## Inferring the zero-range parameters of H⁻ from photodetachment

Atomic units are used ($\hbar=m_e=e=1$): lengths are in $a_0$, energies in $E_h$, cross sections in $a_0^2$, and $\alpha$ is the fine-structure constant. The nucleus is infinitely heavy and the motion is nonrelativistic.

### The model

Detachment of H⁻ is treated as the motion of one active electron. The second electron stays in the 1s state of the atom. The active electron starts in an s state with binding energy $A=\gamma^2/2$, the electron affinity. Its interaction with the atom has short range, so its reduced radial function $u(r)$ can be scaled to approach $e^{-\gamma r}$ outside the atom. The effective range $\rho$ is defined by

$$\rho=2\int_0^\infty\left(e^{-2\gamma r}-u^2\right)dr .$$

Since $\int_0^\infty e^{-2\gamma r}dr=1/(2\gamma)$, it follows that

$$\int_0^\infty u^2\,dr=\frac{1-\gamma\rho}{2\gamma}\equiv\frac{q}{2\gamma},\qquad q=1-\gamma\rho>0 .$$

The normalized outer wave function is therefore

$$\psi(r)=\sqrt{\frac{\gamma}{2\pi q}}\;\frac{e^{-\gamma r}}{r}.$$

Two further premises define the cross section: the dipole integral uses this outer form at all $r$, and the detached electron is a free p wave. The inner region then enters through the factor $1/q$, and $\rho=0$ is the pure zero-range model.

### The cross section

For weak light polarized along $z$, in the dipole approximation and with plane waves counted by $d^3k/(2\pi)^3$,

$$\sigma=4\pi^2\alpha\,\omega\,\frac{k}{(2\pi)^3}\int d\Omega_k\,\left|\langle\mathbf k|z|\psi\rangle\right|^2,\qquad \omega=\frac{k^2+\gamma^2}{2}.$$

Because $z\psi$ has p symmetry, it selects the p wave contained in the plane wave. The Fourier transform of $e^{-\gamma r}/r$ is $4\pi/(k^2+\gamma^2)$, and multiplication by $z$ acts as $i\,\partial/\partial k_z$. Hence

$$\left|\langle\mathbf k|z|\psi\rangle\right|^2=\frac{\gamma}{2\pi q}\,\frac{64\pi^2k^2\cos^2\theta_k}{(k^2+\gamma^2)^4}.$$

The angular integral of $\cos^2\theta_k$ is $4\pi/3$, which gives

$$\sigma=\frac{32\pi\alpha}{3}\,\frac{\gamma k^3}{(1-\gamma\rho)(k^2+\gamma^2)^3}.$$

Closure checks the prefactor. The free p waves are complete for functions of p symmetry, so, for the outer form used at all $r$,

$$\int_A^\infty\frac{\sigma}{\omega}\,d\omega=4\pi^2\alpha\,\langle\psi|z^2|\psi\rangle=\frac{2\pi^2\alpha}{3\gamma^2q}.$$

Integrating the cross section directly, with $d\omega=k\,dk$, gives the same value.

At threshold $\sigma\propto k^3$. The condition $d\ln\sigma/dk=3/k-6k/(k^2+\gamma^2)=0$ puts the maximum at $k=\gamma$, that is, at $\omega=\gamma^2$, twice the affinity, with

$$\sigma_{\max}=\frac{4\pi\alpha}{3\gamma^2q}.$$

### Problem

Light crosses a hydrogen process plasma that contains H⁻ ions. After subtraction of all other losses, the absorption coefficient is $\kappa=n\sigma$, where $n$ is the ion density; stimulated attachment is left out. The readings below were made for this exercise and rounded as data are.

| Vacuum wavelength (nm) | $\kappa$ (cm⁻¹) |
|---:|---:|
| 500 | 6.46 × 10⁻⁷ |
| 700 | 7.88 × 10⁻⁷ |
| 900 | 8.14 × 10⁻⁷ |
| 1100 | 6.78 × 10⁻⁷ |
| 1300 | 4.43 × 10⁻⁷ |

Each $\kappa$ has an independent relative standard error $s_\kappa=$ 0.01. A separate measurement, also made up, gives $n=$ 2.0 × 10¹⁰ cm⁻³ with relative standard error $s_n=$ 0.03. Errors of the wavelengths are set to zero.

Find $\gamma$, $A$ and $\rho$ with their standard errors, and test whether the model describes the readings.

### Solution: a straight line

All the photon energies lie below $3/8$, the smallest excitation energy of the hydrogen atom. Energy conservation thus leaves the atom in its ground state, as the model requires.

Insert $k^2=2(\omega-A)$ and $k^2+\gamma^2=2\omega$ into the cross section:

$$\sigma=D\,\frac{\gamma}{q}\,\frac{(\omega-A)^{3/2}}{\omega^3},\qquad D=\frac{8\sqrt2\,\pi\alpha}{3}.$$

The quantity $Y=\sigma^{2/3}\omega^2$ is then linear in the photon energy:

$$Y=b(\omega-A)=a+b\omega,\qquad b=\left(\frac{D\gamma}{q}\right)^{2/3},\quad a=-bA .$$

The intercept on the energy axis gives the affinity, and the slope gives the normalization. Since $q/\gamma=1/\gamma-\rho$, the inversion is

$$A=-\frac ab,\qquad \gamma=\sqrt{2A},\qquad \rho=\frac1\gamma-\frac{D}{b^{3/2}} .$$

Each pair $a<0$, $b>0$ gives one pair $(\gamma,\rho)$.

A relative error in $\kappa_i$ produces two thirds of that relative error in $Y_i$. All $Y_i$ therefore have the same relative standard error $s=2s_\kappa/3$ from the readings, and the weighted fit minimizes

$$Q=\sum_i\left(1-\frac{a+b\omega_i}{Y_i}\right)^2 .$$

Let $u_i=1/Y_i$ and $v_i=\omega_i/Y_i$, and denote sums by $S_u=\sum u_i$, $S_{uv}=\sum u_iv_i$, and so on. Setting the derivatives of $Q$ to zero gives

$$a=\frac{S_{vv}S_u-S_{uv}S_v}{\Delta},\qquad b=\frac{S_{uu}S_v-S_{uv}S_u}{\Delta},\qquad \Delta=S_{uu}S_{vv}-S_{uv}^2 .$$

With $\sigma_i=\kappa_i/(na_0^2)$ in atomic units, the transformed readings and the relative residuals $1-(a+b\omega_i)/Y_i$ are:

| Wavelength (nm) | $\omega$ | $Y$ | Residual |
|---:|---:|---:|---:|
| 500 | 0.091127 | 0.0091332 | 0.0060 |
| 700 | 0.065091 | 0.0053198 | -0.0057 |
| 900 | 0.050626 | 0.0032886 | 0.0030 |
| 1100 | 0.041421 | 0.0019488 | -0.0059 |
| 1300 | 0.035049 | 0.0010507 | 0.0027 |

The fit gives $a=$ −0.0039712 and $b=$ 0.14320. From these follow

- $A=$ 0.7546 eV;
- $\gamma=$ 0.2355 $a_0^{-1}$;
- $\rho=$ 2.65 $a_0$, with norm factor $1/q=$ 2.66.

For the test of the model, $\chi^2=Q/s^2=$ 2.69. Five readings and two fitted parameters give an expectation of 3 in the linear approximation. The value found is below it, so the residuals give no ground to reject the model.

The plot below shows the transformed readings for $n=$ 2.0 × 10¹⁰ cm⁻³ with the fitted line, and for comparison the line of the pure zero-range model, $\rho=0$, with the same affinity. The readings follow the fitted line, whose zero marks the affinity at $\omega=$ 0.02773 $E_h$. The zero-range line starts from the same point but has a smaller slope and passes below all five readings.

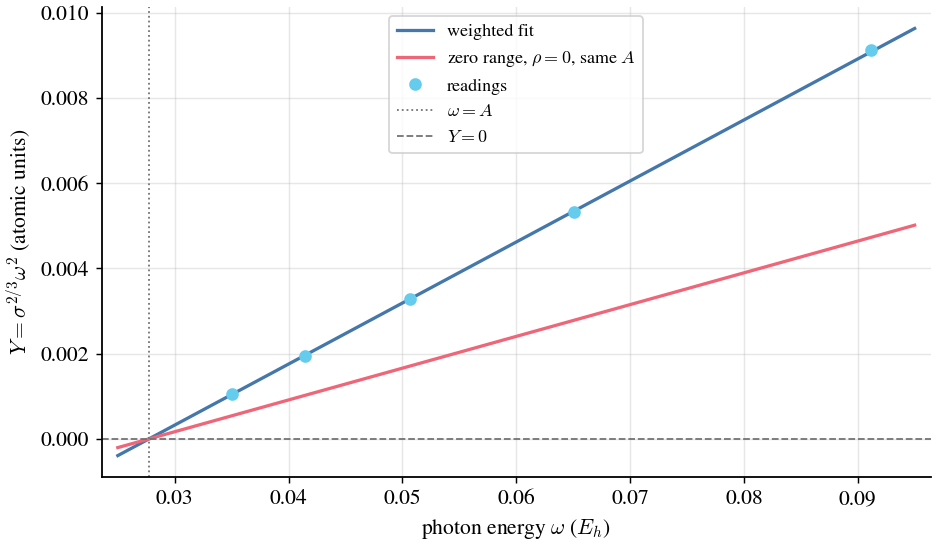

### How errors in the readings carry through

Let the $Y_i$ lie on the line and then change by relative amounts $\varepsilon_i$. To first order each residual becomes $\varepsilon_i-u_i\,\delta a-v_i\,\delta b$. Minimizing the sum of squares yields

$$\begin{pmatrix}\delta a\\ \delta b\end{pmatrix}=M^{-1}\sum_i\varepsilon_i\begin{pmatrix}u_i\\ v_i\end{pmatrix},\qquad M=\begin{pmatrix}S_{uu}&S_{uv}\\ S_{uv}&S_{vv}\end{pmatrix}.$$

For independent $\varepsilon_i$ of variance $s^2$, the covariance matrix is $s^2M^{-1}MM^{-1}=s^2M^{-1}$, or

$$\operatorname{var}a=\frac{s^2S_{vv}}{\Delta},\qquad \operatorname{var}b=\frac{s^2S_{uu}}{\Delta},\qquad \operatorname{cov}(a,b)=-\frac{s^2S_{uv}}{\Delta}.$$

The affinity and the inverse length respond as

$$\frac{\delta A}{A}=\frac{\delta a}{a}-\frac{\delta b}{b},\qquad \frac{\delta\gamma}{\gamma}=\frac12\frac{\delta A}{A}.$$

Differentiating $\rho=1/\gamma-D/b^{3/2}$ and using $D/b^{3/2}=q/\gamma$ gives

$$\delta\rho=\frac1\gamma\left[\frac{3q+1}{2}\,\frac{\delta b}{b}-\frac12\,\frac{\delta a}{a}\right].$$

The variances follow by squaring these expressions and inserting the covariance matrix, including its off-diagonal element.

### How the density error carries through

An error in $n$ is common to all readings. A relative change $\varepsilon_n$ multiplies every $\sigma_i$ by $1-\varepsilon_n$ to first order, so that

$$\frac{\delta a}{a}=\frac{\delta b}{b}=-\frac23\varepsilon_n .$$

Substitution in the preceding formulas gives

$$\delta A=0,\qquad \delta\gamma=0,\qquad \delta\rho=-\frac q\gamma\,\varepsilon_n .$$

The affinity thus depends on the shape of the spectrum, whereas the effective range also depends on its absolute scale. The density measurement is independent of the absorption readings, so the two variances of $\rho$ add:

| Quantity | Error from readings | Error from density | Combined |
|---|---:|---:|---:|
| $A$ (eV) | 0.0019 | 0 | 0.0019 |
| $\gamma$ ($a_0^{-1}$) | 0.00029 | 0 | 0.00029 |
| $\rho$ ($a_0$) | 0.008 | 0.048 | 0.049 |

The density contributes the larger part of the error in $\rho$. Even so, $\rho$ differs from zero by more than ten combined standard errors. Within the model, these readings reject the pure zero-range normalization $q=1$.

### What the choice of wavelengths does

Two readings suffice to determine the line. From $Y_i=b(\omega_i-A)$,

$$\varepsilon_i=\frac{\delta b}{b}-\frac{\delta A}{\omega_i-A}.$$

Subtracting the equations for the two readings removes $b$:

$$\delta A=\frac{(\omega_1-A)(\omega_2-A)}{\omega_1-\omega_2}\,(\varepsilon_1-\varepsilon_2).$$

At fixed relative errors and fixed $\omega_1$, this tends to zero as $\omega_2$ approaches threshold from above. The reason is the factor $\omega_2-A$: a given relative error in $Y_2$ is then a small displacement along the energy axis.

For the shortest and longest wavelengths in the table, with $A$ taken from the full fit, independent errors give a standard error of 0.0021 eV. The five-point fit gives the smaller value 0.0019 eV.

### The inferred maximum

The fitted parameters place the maximum at twice the affinity, a photon energy of 1.509 eV, or a wavelength of 822 nm. Its height can be written directly in terms of the line:

$$\sigma_{\max}=\frac18\left(\frac bA\right)^{3/2},\qquad \frac{\delta\sigma_{\max}}{\sigma_{\max}}=\frac32\left(2\frac{\delta b}{b}-\frac{\delta a}{a}\right).$$

For a common density error the second expression reduces to $-\varepsilon_n$. With both sources of error included,

$$\sigma_{\max}=\sigma_0\pm\delta\sigma_0,$$

where $\sigma_0=$ 4.11 × 10⁻¹⁷ cm² and $\delta\sigma_0=$ 1.2 × 10⁻¹⁸ cm². The position of the maximum inherits twice the error of $A$ and is unaffected by the density calibration.